Student: I have two readings, made up for this exercise, for a thick epitaxial PbTiO₃ film on GdScO₃ at 300 K. The a-domain volume fraction is φ = 0.34 ± 0.02, and the out-of-plane lattice spacing of the c domains is d = 4.131 ± 0.002 Å. The errors are independent standard uncertainties. How can that give me both the substrate's lattice spacing and the film's Poisson ratio?

Lecturer: Through a model. Take the compiled values for bulk PbTiO₃ at this temperature, a = 3.904 Å and c = 4.152 Å (Wikipedia). Treat the substrate as rigid, with a square surface lattice of unknown spacing aₛ, and define the misfit and the tetragonality:

m = (aₛ − a)/a,  t = (c − a)/a = 0.0635.

Let the film be coherent with the substrate and elastically isotropic, with Young's modulus E and Poisson ratio ν. We work to first order in the strains and count tension as positive. The film normal is z. The long axis lies along z in c domains and along x in a single variant of a domains. "Thick" means that we keep the bulk elastic energy and omit the energies of walls, of the interface region and of electric fields.

Student: But the two domains have different shapes. Surely they stress each other.

Lecturer: Relative to a cube of edge a, their stress-free strains are diag(0, 0, t) and diag(t, 0, 0). Take walls with normal n = (1, 0, 1)/√2. A jump bnᵀ in the displacement gradient keeps the lattice joined, because it vanishes on vectors lying in the wall. With b = √2 t(1, 0, −1), its symmetric part is diag(t, 0, −t), which is the required difference. The rest is a rotation. So both domains can carry the same elastic strain, and since the energy is convex, that uniform state costs least for a given mean.

The substrate fixes the mean total strain at m along x and y. Subtracting the mean stress-free strain leaves the elastic strains, with 1, 2, 3 for x, y, z:

e₁ = m − φt,  e₂ = m.

Student: Then φ = m/t removes e₁, and we are done.

Lecturer: That leaves a stress along x. The free surface requires σ₃ = 0, so Hooke's law gives

e₃ = −ν(e₁ + e₂)/(1 − ν),  σ₁ = E(e₁ + νe₂)/(1 − ν²).

The energy density is

w = E(e₁² + e₂² + 2νe₁e₂)/[2(1 − ν²)]
 = E[(1 + ν)m − φt]²/[2(1 − ν²)] + Em²/2.

This parabola in φ has its minimum at

φ = (1 + ν)m/t,

where σ₁ vanishes. Your choice costs more by the factor 1/(1 − ν²). As φ is a fraction, the minimum sits at φ = 0 for m ≤ 0 and at φ = 1 for m ≥ t/(1 + ν).

Student: My reading lies between those ends, but it fixes just the product (1 + ν)m.

Lecturer: So use d, taking the film to be in equilibrium. At the minimum e₁ = −νm, and therefore e₃ = −νm. With d = c(1 + e₃), the measured contraction is

s = (c − d)/c = νm.

Then φt = m + s, and

m = φt − s,  ν = s/(φt − s).

Your readings give s = 0.506 %, m = 1.65 %, aₛ = a(1 + m) = 3.969 Å and ν = 0.306. These are parameters of the model for made-up data. E drops out and remains undetermined.

Student: I distrust that ν. It rests on a small difference between c and d.

Lecturer: Carry the errors through to first order, holding a and c fixed for now. From δs = −δd/c and δν = (δs − ν δm)/m,

δm = t δφ + δd/c,
δν = −[νt δφ + (1 + ν) δd/c]/m.

Write u for a standard uncertainty, and put A = t u(φ) and B = u(d)/c. On squaring and averaging, the cross terms of the independent errors vanish:

u(m)² = A² + B²,
u(ν)² = [ν²A² + (1 + ν)²B²]/m²,
cov(m, ν) = −[νA² + (1 + ν)B²]/m.

Hence u(aₛ) = a u(m) = 0.005 Å and u(ν) = 0.045. The fraction reading supplies 87 % of the variance of m, while the spacing supplies 72 % of the variance of ν.

Two falling curves, one for each reading, cross at your fitted values in the plane of aₛ and ν. With a and c held fixed, the steep one is ν = φt/m − 1, from the fraction, and the shallow one is ν = s/m, from the spacing. Moving φ by ±0.02 and d by ±0.002 Å shifts them to either side, and the shifted curves enclose a slanted cell around the crossing.

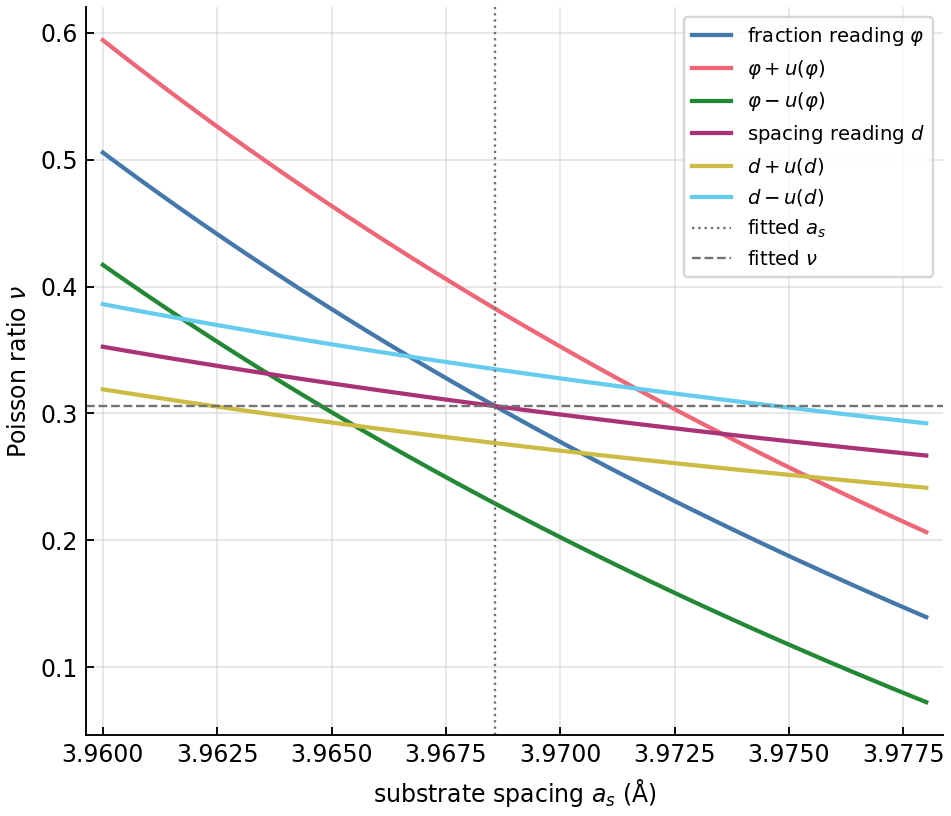

Student: Can I quote those as two independent error bars?

Lecturer: No. Raising either reading raises m and lowers ν. The correlation coefficient, cov(m, ν)/[u(m)u(ν)], is -0.79.

Student: And if my film's stress-free c differs from the compiled one?

Lecturer: Then both t and s shift, by δt = δc/a and δs = d δc/c², so that

δν = [(1 + ν)d/c² − νφ/a] δc/m.

Raising c by 0.005 Å raises ν by 0.087 to first order. That is more than u(ν), and repeating your two readings does not average it away.

Student: Still, two numbers fitted to two readings test nothing.

Lecturer: The test is a third reading. The a domains share the strain e₃, so the model predicts their out-of-plane spacing to be a(1 − s) = ad/c = 3.884 ± 0.002 Å. Measuring it checks the uniform elastic strain. Measuring aₛ directly checks the energy minimum: our rule gives 3.969 Å, whereas your φ = m/t would give 3.988 Å. The gap, as = 0.020 Å with a multiplied by the contraction s, is more than three times u(aₛ).